# How do sound speeds give the equation of state of a compressed liquid?

**Question.** I want the density of liquid water up to 700 MPa. What I would have is the speed of sound $u(T,P)$ on a set of isotherms, plus the density and the heat capacity $c_p$ at the starting pressure of 0.1 MPa. I know that $u^2=(\partial P/\partial\rho)_s$, but I need $\rho$ along an isotherm, not along an isentrope. How do I integrate in pressure properly? Is the set of equations closed, does it also give me the Gibbs energy, and what can I do if I have just one isotherm of sound speeds?

---

**Answer.** Two thermodynamic relations carry density and heat capacity together from one isobar to the next. They close on $u(T,P)$, and they give the Gibbs energy up to a function $h_0-Ts_0$ with two free constants. With one isotherm of sound speeds and the starting values at $P_0$, you still get the density, with the thermal correction to first order in the pressure rise.

## Premises and conventions

- The liquid is a single phase of fixed composition in equilibrium. All extensive quantities are per unit mass: $g$ (Gibbs energy), $s$ (entropy), $v=1/\rho$ (volume), $c_p$ (heat capacity).
- The fundamental relation is $dg=-s\,dT+v\,dP$, so $s=-(\partial g/\partial T)_P$ and $v=(\partial g/\partial P)_T$.
- $g$ has continuous derivatives to the order used, and $c_p>0$, $\rho>0$.
- The sound wave has small amplitude, and each fluid element stays in local equilibrium at constant entropy. Then
$$\frac1{u^2}=\left(\frac{\partial\rho}{\partial P}\right)_s .$$
- The thermal expansivity and the isothermal compressibility are
$$\alpha=\frac1v\left(\frac{\partial v}{\partial T}\right)_P=-\frac1\rho\left(\frac{\partial\rho}{\partial T}\right)_P,\qquad \kappa_T=\frac1\rho\left(\frac{\partial\rho}{\partial P}\right)_T .$$
- The data are $u(T,P)$ over a range of temperatures and pressures, and $\rho(T,P_0)$ and $c_p(T,P_0)$ over the same temperatures on one isobar $P_0$.

## Step 1: temperature change along an isentrope

The heat capacity gives $(\partial s/\partial T)_P=c_p/T$. Equality of the mixed second derivatives of $g$ gives the Maxwell relation

$$\left(\frac{\partial s}{\partial P}\right)_T=-\left(\frac{\partial v}{\partial T}\right)_P=-\frac{\alpha}{\rho}.$$

Hence

$$ds=\frac{c_p}{T}\,dT-\frac{\alpha}{\rho}\,dP .$$

Setting $ds=0$,

$$\left(\frac{\partial T}{\partial P}\right)_s=\frac{T\alpha}{\rho c_p}.$$

## Step 2: from the isentrope to the isotherm

Treat $\rho$ as a function of $T$ and $P$ and differentiate along the isentrope with the chain rule:

$$\left(\frac{\partial\rho}{\partial P}\right)_s=\left(\frac{\partial\rho}{\partial P}\right)_T+\left(\frac{\partial\rho}{\partial T}\right)_P\left(\frac{\partial T}{\partial P}\right)_s .$$

The last product is $(-\rho\alpha)\,T\alpha/(\rho c_p)=-T\alpha^2/c_p$, and the left side is $1/u^2$. Therefore

$$\boxed{\left(\frac{\partial\rho}{\partial P}\right)_T=\frac1{u^2}+\frac{T\alpha^2}{c_p}}\tag{1}$$

The second term is never negative, because $c_p>0$. Integrating $1/u^2$ alone therefore cannot overestimate the density reached by isothermal compression.

A quick check of the factors uses an ideal gas with specific gas constant $R_s$ and heat capacity ratio $\gamma$. There $\rho=P/(R_sT)$, $u^2=\gamma R_sT$, $\alpha=1/T$ and $c_p=\gamma R_s/(\gamma-1)$. The right side of (1) is

$$\frac1{\gamma R_sT}+\frac{\gamma-1}{\gamma R_sT}=\frac1{R_sT},$$

which is the left side.

## Step 3: how the heat capacity changes

Equation (1) needs $c_p$ at every pressure. Start from $c_p=T(\partial s/\partial T)_P$, differentiate with respect to $P$, exchange the order of differentiation and insert the Maxwell relation:

$$\left(\frac{\partial c_p}{\partial P}\right)_T=T\frac{\partial}{\partial T}\left(\frac{\partial s}{\partial P}\right)_T=-T\left(\frac{\partial^2v}{\partial T^2}\right)_P .$$

Since $(\partial v/\partial T)_P=\alpha v$, a second derivative gives $v\alpha^2+v(\partial\alpha/\partial T)_P$. With $v=1/\rho$,

$$\boxed{\left(\frac{\partial c_p}{\partial P}\right)_T=-\frac T\rho\left[\alpha^2+\left(\frac{\partial\alpha}{\partial T}\right)_P\right]}\tag{2}$$

## Step 4: why the equations close

The expansivity is not a separate unknown, since it is a temperature derivative of the density. Written out, (1) and (2) are

$$\frac{\partial\rho}{\partial P}=\frac1{u^2}+\frac{T}{\rho^2c_p}\left(\frac{\partial\rho}{\partial T}\right)^2,\qquad
\frac{\partial c_p}{\partial P}=-T\,\frac{\partial^2}{\partial T^2}\frac1\rho .$$

On the isobar $P_0$ every quantity on the right is known: $u$ is measured, and the rest follows from $\rho(T,P_0)$ and $c_p(T,P_0)$. So the first pressure derivatives of $\rho$ and $c_p$ are known there as functions of $T$.

Now proceed by induction. Suppose all pressure derivatives up to order $n$ are known on the isobar. Differentiate both equations $n$ times with respect to $P$. The right sides then contain pressure derivatives of $\rho$ and $c_p$ of order at most $n$, together with their temperature derivatives, so the derivatives of order $n+1$ are known too.

If $\rho$ and $c_p$ are analytic functions of $T$ and $P$ on a connected region containing the isobar, these derivatives fix them near the isobar, and the identity theorem fixes them throughout the region. Within this class there is at most one equation of state for the given data.

That a solution exists near the isobar follows from a single equation for $g$. Insert

$$\rho=\frac1{g_P},\qquad \alpha=\frac{g_{TP}}{g_P},\qquad c_p=-Tg_{TT}$$

into (1), where subscripts on $g$ denote partial derivatives. This gives

$$-\frac{g_{PP}}{g_P^2}=\frac1{u^2}-\frac{g_{TP}^2}{g_P^2\,g_{TT}}
\quad\Longrightarrow\quad
g_{PP}=\frac{g_{TP}^2}{g_{TT}}-\frac{g_P^2}{u^2}.\tag{3}$$

The equation is solved for the second pressure derivative, and no derivative on the right exceeds second order in total or first order in $P$. For $u$ and starting data analytic around the isobar, with $u>0$ and $g_{TT}\neq0$, the Cauchy–Kovalevskaya theorem gives a local solution. The starting data it needs are $g$ and $g_P=1/\rho$ on the isobar.

## Step 5: the Gibbs energy

On the starting isobar, choose a reference temperature $T_0$ and write $h_0$ and $s_0$ for the enthalpy and entropy at $(T_0,P_0)$. Then

$$h(T,P_0)=h_0+\int_{T_0}^{T}c_p\,dT',\qquad s(T,P_0)=s_0+\int_{T_0}^{T}\frac{c_p}{T'}\,dT' .$$

Form $g=h-Ts$ and add the integral of $(\partial g/\partial P)_T=1/\rho$:

$$g(T,P)=h_0-Ts_0+\int_{T_0}^{T}c_p(T',P_0)\left(1-\frac T{T'}\right)dT'+\int_{P_0}^{P}\frac{dP'}{\rho(T,P')}.\tag{4}$$

The constants $h_0$ and $s_0$ cannot come from the data. Adding $h_0-Ts_0$ to $g$ changes none of $g_P$, $g_{PP}$, $g_{TP}$ and $g_{TT}$, and $\rho$, $c_p$, $\alpha$ and $u$ are built from these alone. The data fix $g$ up to that function.

## Step 6: the first-order formula

Abbreviate the thermal term as $\tau=T\alpha^2/c_p$. Integrating (1) at constant temperature gives

$$\rho(T,P)-\rho(T,P_0)=\int_{P_0}^{P}\frac{dP'}{u^2}+\int_{P_0}^{P}\tau\,dP' .\tag{5}$$

Let $\Delta P=P-P_0$ and let the index 0 mark values at $(T,P_0)$. Expanding $\tau$ about $P_0$,

$$\boxed{\rho-\rho_0=\int_{P_0}^{P}\frac{dP'}{u^2}+\frac{T\alpha_0^2}{c_{p,0}}\,\Delta P+\frac12\tau_0'\,\Delta P^2+O(\Delta P^3)}\tag{6}$$

where $\tau_0'$ is the pressure derivative of $\tau$ at the start. The first-order formula keeps the first two terms on the right. The acoustic integral retains the full pressure dependence of $u$, and the expansion concerns the thermal term.

The coefficient $\tau_0'$ is also fixed by the data. By the product rule,

$$\tau'=\frac{2T\alpha}{c_p}\left(\frac{\partial\alpha}{\partial P}\right)_T-\frac{T\alpha^2}{c_p^2}\left(\frac{\partial c_p}{\partial P}\right)_T .$$

Because $\alpha=-\partial\ln\rho/\partial T$ and $\kappa_T=\partial\ln\rho/\partial P$, exchanging derivatives gives $(\partial\alpha/\partial P)_T=-(\partial\kappa_T/\partial T)_P$. With (2),

$$\tau'=-\frac{2T\alpha}{c_p}\left(\frac{\partial\kappa_T}{\partial T}\right)_P+\frac{T^2\alpha^2}{\rho c_p^2}\left[\alpha^2+\left(\frac{\partial\alpha}{\partial T}\right)_P\right].\tag{7}$$

Equation (1) says $\kappa_T=(u^{-2}+\tau)/\rho$, so

$$\left(\frac{\partial\kappa_T}{\partial T}\right)_P=\frac1\rho\left[\frac{\partial u^{-2}}{\partial T}+\frac{\partial\tau}{\partial T}\right]+\alpha\kappa_T .$$

This answers the question about a single isotherm. The first-order formula needs $u$ at one temperature, plus $\rho_0$, $\alpha_0$ and $c_{p,0}$. The next order, for $\alpha_0\neq0$, also needs the temperature slope of $u$ at $P_0$.

With $u(T,P)$ known over a range of temperatures, take a short pressure step $\delta$ at every temperature:

1. Find $\alpha$ and $(\partial\alpha/\partial T)_P$ by differentiating the current $\rho(T)$.
2. Add $\int u^{-2}dP+(T\alpha^2/c_p)\,\delta$ to $\rho(T)$.
3. Add $-(T/\rho)[\alpha^2+(\partial\alpha/\partial T)_P]\,\delta$ to $c_p(T)$, using the values from before the step.
4. Repeat from the new isobar.

Starting from correct values, one such step leaves an error of order $\delta^2$ in both quantities, by Taylor's theorem.

## Step 7: a numerical illustration up to 700 MPa

To see the formula at work, take a model liquid in place of water, with a known equation of state. It supplies synthetic sound speeds, and its density then checks the reconstruction. The results belong to this model, not to real water.

With $p=P-P_0$ and $\theta=T-T_0$, let

$$v=\frac1{\rho_0}\left[1-C\ln\left(1+\frac pB\right)+\frac{a\theta+\frac12 b\theta^2}{1+p/D}\right],$$

and let $c_p$ on the starting isobar have the constant value $c_0$. The conditions are $T_0=$ 300 K and $P_0=$ 0.1 MPa. The assumed parameters are:

- $\rho_0=$ 1000 kg/m³ and $c_0=$ 4200 J/(kg K)
- $a=$ 3 × 10⁻⁴ K⁻¹ and $b=$ 5 × 10⁻⁶ K⁻²
- $C=$ 0.14, $B=$ 300 MPa and $D=$ 400 MPa

On the isotherm $T=T_0$ write $L=1-C\ln(1+p/B)$. Differentiating $v$, and integrating (2) in its form $-T\,\partial^2v/\partial T^2$, gives

$$\rho=\frac{\rho_0}{L},\qquad \alpha=\frac{a}{L(1+p/D)},\qquad c_p=c_0-\frac{T_0bD}{\rho_0}\ln\left(1+\frac pD\right).$$

Since $\partial\rho/\partial P=\rho_0C/[L^2(B+p)]$, equation (1) gives the sound speed:

$$\frac1{u^2}=\frac{\rho_0C}{L^2(B+p)}-\frac{T_0\alpha^2}{c_p}.$$

| $P$ (MPa) | $u$ (m/s) | $\alpha$ (K⁻¹) | $c_p$ (J/(kg K)) |
|---|---|---|---|
| 0.1 | 1474 | 3 × 10⁻⁴ | 4200 |
| 350.05 | 1930 | 1.79 × 10⁻⁴ | 3823 |
| 700 | 2230 | 1.31 × 10⁻⁴ | 3593 |

Now use the $u$ values along the isotherm as the acoustic data, with $\rho_0$, $\alpha_0=a$ and $c_{p,0}=c_0$ from the starting isobar. The pressure rise is $\Delta P=$ 699.9 MPa.

**Acoustic integral.** Numerical integration gives

$\int u^{-2}dP=$ 200.65 kg/m³.

**Thermal term.** The starting values give $T_0a^2/c_0=$ 6.43 × 10⁻⁹ s²/m², so

$(T_0a^2/c_0)\,\Delta P=$ 4.50 kg/m³.

**Density.** Adding both to $\rho_0$,

$\rho(T_0,P)\approx$ **1205.2 kg/m³** at 700 MPa.

The model's own density there is $\rho_0/L=$ 1202.7 kg/m³. The first-order result is too high by 2.44 kg/m³, because the integral of $\tau$ in (5) is 2.06 kg/m³, less than the starting value of $\tau$ times $\Delta P$.

For a pressure rise one tenth as large, the same formula is too high by 0.051 kg/m³. The error has dropped by a factor of 47.8, more than the tenfold reduction in $\Delta P$.

Step 6 expands the thermal term in the pressure rise, and the plot compares its first and second orders with the full integral of $\tau$ for the model liquid, at fixed $T_0=$ 300 K and $P_0=$ 0.1 MPa and with the model parameters above. The first-order line lies above the full integral, and the gap widens with pressure. The second order follows the full integral more closely at small pressure rises, but then bends down and at 700 MPa is farther off than the first order.

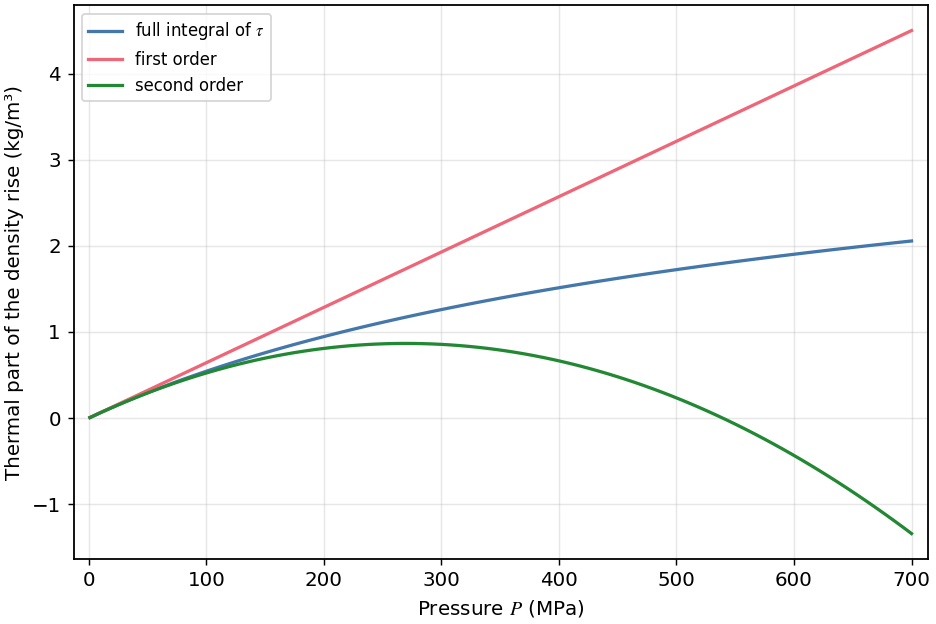

Finally, the pressure integral in (4), evaluated with the model's density, gives the rise in Gibbs energy at $T_0$:

$g(T_0,P)-g(T_0,P_0)=$ 629 kJ/kg.

The constants $h_0$ and $s_0$ cancel in this difference.